Where do the weights 10, 16, 9 in Houston's average come from, and what Debye temperature do they give with tungsten's elastic constants?

Question

The elastic Debye temperature of a cubic crystal depends on the average over all directions of I = Σ_s v_s⁻³, where v_s (s = 1, 2, 3) are the three sound velocities. I want to obtain this average from three directions by Houston's rule,

⟨I⟩ ≈ (10 I[100] + 16 I[110] + 9 I[111])/35.

There are 6 directions of type [100], 12 of type [110] and 8 of type [111], so I would have expected the weights 6 : 12 : 8.

My crystal is a bcc model of tungsten with these data:

• Elastic constants C₁₁ = 522.39 GPa, C₁₂ = 204.37 GPa and C₄₄ = 160.58 GPa (compiled room-temperature values for tungsten, listed by Blaschke).
• Atomic mass M = 183.84 amu.
• Cubic lattice constant a = 0.32 nm, an assumed round parameter of the model.

(a) How are the weights derived?
(b) What Debye temperature Θ results?
(c) How large is the error of using three directions, and can it explain a difference from the compiled Debye temperature of tungsten, 400 K (listed by Wikipedia, temperature not stated)?

Answer

The weights are the ones that make the rule exact for the cubic harmonics with l = 0, 4 and 6. The lowest harmonic that it misses has l = 8, and for a nearly isotropic crystal the resulting error is of second order in the elastic anisotropy.

Conventions: u = (x, y, z) is a unit vector referred to the cube axes, and ⟨F⟩ = (1/4π) ∫ F dΩ is the solid-angle average. The crystal is harmonic, its elastic constants are held at the given values, and its sound velocities are the phase velocities of continuum elasticity.

1. From the Brillouin-zone sum to an angular average

A bcc crystal has one atom per primitive cell and therefore three branches, all acoustic. For N atoms in a volume V, the sum over wave vectors becomes V/(2π)³ ∫ d³k. The Debye model gives each branch its long-wavelength dispersion ω = v_s(u) k and cuts all three off at one frequency ω_D, chosen so that there are 3N modes.

In direction u, branch s has frequencies below ω for k < ω/v_s. The number of modes below ω is thus

N(ω) = [V/(2π)³] Σ_s ∫ dΩ (1/3)(ω/v_s)³ = V ω³ ⟨I⟩/(6π²).

Set N(ω_D) = 3N, write n = N/V, and define Θ = ħω_D/k_B. Then

Θ = (ħ/k_B) v_m (6π²n)^(1/3), with v_m = (3/⟨I⟩)^(1/3).   (1)

The same average fixes the lattice heat capacity as T → 0. The density of modes per volume is ω²⟨I⟩/(2π²). With the Bose integral ∫₀^∞ t³ dt/(eᵗ − 1) = π⁴/15, the thermal energy per volume is π²⟨I⟩(k_B T)⁴/(30ħ³). Its temperature derivative is (12π⁴/5) n k_B (T/Θ)³, with Θ given by (1).

2. The sound velocities

Inserting a plane wave into the elastic equation of motion gives the Christoffel eigenvalue problem: the three moduli λ_s = ρv_s², with ρ the mass density, are the eigenvalues of a symmetric matrix Γ(u). For a cubic crystal its elements are

Γ_xx = C₁₁x² + C₄₄(y² + z²),  Γ_xy = (C₁₂ + C₄₄)xy,

and their cyclic permutations. Introduce

β = C₁₂ + C₄₄,  Δ = C₁₁ − C₁₂ − 2C₄₄,  D = diag(x², y², z²).

With E the unit matrix,

Γ = C₄₄E + β u uᵀ + ΔD.   (2)

For Δ = 0 the eigenvalues do not depend on direction, so Δ measures the anisotropy. Put μ = λ − C₄₄ and expand the determinant of Γ − λE:

μ³ − (β + Δ)μ² + Δ(2β + Δ)Sμ − Δ²(3β + Δ)P = 0,   (3)

where

S = x²y² + y²z² + z²x²,  P = x²y²z².

The direction enters through S and P, so I is unchanged by permutations and sign changes of x, y, z. These are the 48 operations of the cube. The data satisfy the stability conditions C₄₄ > 0, C₁₁ − C₁₂ > 0 and C₁₁ + 2C₁₂ > 0. Hence Γ is positive definite, and I = ρ^(3/2) tr Γ^(−3/2) is a smooth function on the sphere.

Along the three symmetry directions the cubic (3) factorises:

[100]: S = 0, P = 0; μ = β + Δ, 0, 0
[110]: S = 1/4, P = 0; μ = β + Δ/2, 0, Δ/2
[111]: S = 1/3, P = 1/27; μ = β + Δ/3, Δ/3, Δ/3

In each line the first root belongs to the longitudinal wave and the other two to the transverse waves.

3. The weights, part (a)

Expand I in spherical harmonics. Rotations and reflections do not mix different l, so each l component has the full symmetry of the cube. Such invariant components are called cubic harmonics.

To find them, let (x, y, z) have any length r for the moment. A spherical harmonic of order l is a homogeneous polynomial of degree l that obeys Laplace's equation. An invariant polynomial is even in each coordinate and symmetric in x², y², z². By the fundamental theorem on symmetric polynomials it is a polynomial in r², S and P. There are no invariants of odd degree, and the candidates of even degree up to 8 are

degree 0: 1
degree 2: r²
degree 4: r⁴, S
degree 6: r⁶, r²S, P
degree 8: r⁸, r⁴S, r²P, S²

Their Laplacians follow by differentiation:

∇²rᵐ = m(m + 1)rᵐ⁻²,  ∇²S = 4r²,  ∇²P = 2S,
∇²(r²S) = 22S + 4r⁴,  ∇²(r⁴S) = 52r²S + 4r⁶,
∇²(r²P) = 30P + 2r²S,  ∇²(S²) = 16r²S + 24P.

Since ∇²r² ≠ 0, there is no cubic harmonic with l = 2. For each of l = 4, 6 and 8, Laplace's equation leaves one combination. Back on the unit sphere, and normalised to 1 along [100], they are

K₄ = 1 − 5S,
K₆ = 1 − (21/2)S + (231/2)P,
K₈ = 1 − 18S − 52P + 65S².

Their values along [100], [110] and [111], in that order, are

K₄: 1, −1/4, −2/3
K₆: 1, −13/8, 16/9
K₈: 1, 9/16, 8/27

The expansion reads

I = c₀ + c₄K₄ + c₆K₆ + c₈K₈ + (terms with l ≥ 10).

Every harmonic with l > 0 is orthogonal to a constant, so ⟨I⟩ = c₀. We want a rule

H[I] = w₁ I[100] + w₂ I[110] + w₃ I[111]

that returns c₀ whatever the values of c₄ and c₆. This requires H[1] = 1 and H[K₄] = H[K₆] = 0:

w₁ + w₂ + w₃ = 1,
w₁ − (1/4)w₂ − (2/3)w₃ = 0,
w₁ − (13/8)w₂ + (16/9)w₃ = 0.

Subtracting the third equation from the second gives (11/8)w₂ = (22/9)w₃, or w₂ = (16/9)w₃. The second then gives w₁ = (10/9)w₃, and the first gives w₃ = 9/35. Therefore

H[I] = (10 I[100] + 16 I[110] + 9 I[111])/35.   (4)

The rule is exact for every linear combination of 1, K₄ and K₆, or equivalently of 1, S and P. For the next harmonic it gives H[K₈] = (10 + 9 + 8/3)/35 = 13/21 in place of zero, so

H[I] − ⟨I⟩ = (13/21)c₈ + (terms with l ≥ 10).   (5)

Your weights 6 : 12 : 8 already fail at l = 4. Applied to K₄ they give (6 − 3 − 16/3)/26 = −7/78 in place of zero.

4. The Debye temperature, part (b)

The cubic cell contains two atoms, so the model has

n = 2/a³ = 6.104 × 10²⁸ m⁻³,
ρ = nM = 1.863 × 10⁴ kg/m³.

Each velocity is v = √(λ/ρ) with λ = C₄₄ + μ. The units agree because 1 Pa/(kg/m³) = 1 m²/s². Extra digits are kept to display the small differences between directions.

Along [100]:

λ = C₁₁ = 522.39 GPa, v = 5295.0 m/s
λ = C₄₄ = 160.58 GPa (twice), v = 2935.7 m/s
I[100] = 8.5785 × 10⁻¹¹ s³/m³

Along [110]:

λ = (C₁₁ + C₁₂ + 2C₄₄)/2 = 523.96 GPa, v = 5302.9 m/s
λ = C₄₄ = 160.58 GPa, v = 2935.7 m/s
λ = (C₁₁ − C₁₂)/2 = 159.01 GPa, v = 2921.3 m/s
I[110] = 8.6342 × 10⁻¹¹ s³/m³

Along [111]:

λ = (C₁₁ + 2C₁₂ + 4C₄₄)/3 = 524.48 GPa, v = 5305.6 m/s
λ = (C₁₁ − C₁₂ + C₄₄)/3 = 159.53 GPa (twice), v = 2926.1 m/s
I[111] = 8.6524 × 10⁻¹¹ s³/m³

Rule (4) gives

H[I] = 8.6230 × 10⁻¹¹ s³/m³,
v_m = (3/H[I])^(1/3) = 3265 m/s.

The remaining factor in (1) is (6π²n)^(1/3) = 1.535 × 10¹⁰ m⁻¹, so

Θ = (7.638 × 10⁻¹² K s) × (3265 m/s) × (1.535 × 10¹⁰ m⁻¹) = 383 K.

This is the model's value, since it rests on the assumed a. To see the dependence on a, define the mean modulus C_m = ρv_m² = 198.6 GPa. It is fixed by the elastic constants, because every velocity scales as ρ^(−1/2). Equation (1) becomes

Θ = (ħ/k_B)(12π²)^(1/3) √(aC_m/(2M)).

At fixed elastic constants and atomic mass, Θ is proportional to √a. Raising a by 1 % raises Θ by 1.9 K.

5. The error of the rule, part (c)

Here Δ = −3.14 GPa, and the dimensionless anisotropy is δ = Δ/C₄₄ = −0.0196. Treat the term ΔD in (2) as a perturbation at fixed C₁₂ and C₄₄.

The unperturbed matrix has the longitudinal eigenvalue λ_L = C₁₂ + 2C₄₄, with eigenvector u, and the double transverse eigenvalue λ_T = C₄₄. Choose the two transverse eigenvectors, labelled t, so that they diagonalise D within their plane. Define

q = x⁴ + y⁴ + z⁴ = 1 − 2S,
p = x⁶ + y⁶ + z⁶ = 1 − 3S + 3P.

From uᵀDu = q, uᵀD²u = p, tr D = 1 and tr D² = q, the matrix elements of D obey

D_LL = q,  Σ_t D_tt = 1 − q,
Σ_t D_Lt² = p − q²,  Σ_t D_tt² = q − 2p + q².

Through second order, the longitudinal eigenvalue shifts by ΔD_LL + Δ² Σ_t D_Lt²/(λ_L − λ_T). Each transverse eigenvalue shifts by ΔD_tt − Δ²D_Lt²/(λ_L − λ_T). Insert these shifts into I = ρ^(3/2) Σ_s f(λ_s), with f(λ) = λ^(−3/2), and expand:

I/ρ^(3/2) = f(λ_L) + 2f(λ_T) + Δ[f′(λ_L)q + f′(λ_T)(1 − q)]
  + (Δ²/2)[f″(λ_L)q² + f″(λ_T)(q − 2p + q²) + 2g(p − q²)] + O(Δ³),

where g = [f′(λ_L) − f′(λ_T)]/(λ_L − λ_T).

Both q and p are linear combinations of 1, S and P, which rule (4) averages exactly. The rule therefore makes no error at orders Δ⁰ and Δ¹. At order Δ² the error comes from the term 4S² in q² = 1 − 4S + 4S². The coefficient of S² in I at this order is

2Δ²ρ^(3/2)[f″(λ_L) + f″(λ_T) − 2g] = 2δ²B(ρ/C₄₄)^(3/2),

where, with κ = λ_L/λ_T,

B = (15/4)(1 + κ^(−7/2)) − 3(1 − κ^(−5/2))/(κ − 1).

Since K₈ contains 65S², the coefficient c₈ is this expression divided by 65. No harmonic with l ≥ 10 occurs through order Δ². Equation (5) then gives

H[I] − ⟨I⟩ = (2/105) δ² B (ρ/C₄₄)^(3/2) + O(δ³).   (6)

With κ = 3.273 and B = 2.557, the leading term of (6) is 7.36 × 10⁻¹⁶ s³/m³. This is a fraction 8.54 × 10⁻⁶ of H[I].

As a check that does not use the expansion in δ, solve the cubic (3) as a function of direction and integrate I numerically over the sphere. Measured against that integral, rule (4) is too high by the fraction 8.66 × 10⁻⁶, which differs by 1.5 % from the fraction given by the leading term of (6). The weights 6 : 12 : 8 leave an error of first order in δ and are too high by the fraction 4.7 × 10⁻⁴.

Because Θ is proportional to ⟨I⟩^(−1/3), an overestimate of ⟨I⟩ lowers Θ. Houston's rule lowers it by 0.0011 K.

The model's Θ = 383 K lies 17 K, or 4.3 %, below the compiled value of 400 K. That gap is more than a thousand times the error of the angular average, so the use of three directions does not account for it.

The anisotropy |δ| is varied in the figure by lowering C₁₁ at fixed C₁₂ = 204.37 GPa and C₄₄ = 160.58 GPa, and the curves give the errors of both sets of weights as fractions of H[I], with ⟨I⟩ taken from (6) through order δ². The error of the weights 6 : 12 : 8 grows as |δ| and that of Houston's rule as δ²; the two points are the errors against the numerical integral for tungsten, at |δ| = 0.0196. Both lie far below the horizontal line, the overestimate of 14 % that would be needed to explain the gap in Θ.

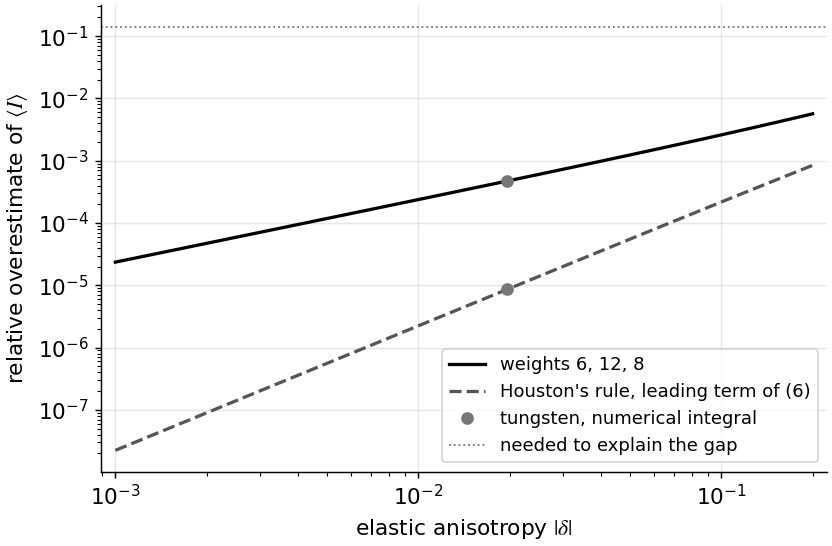

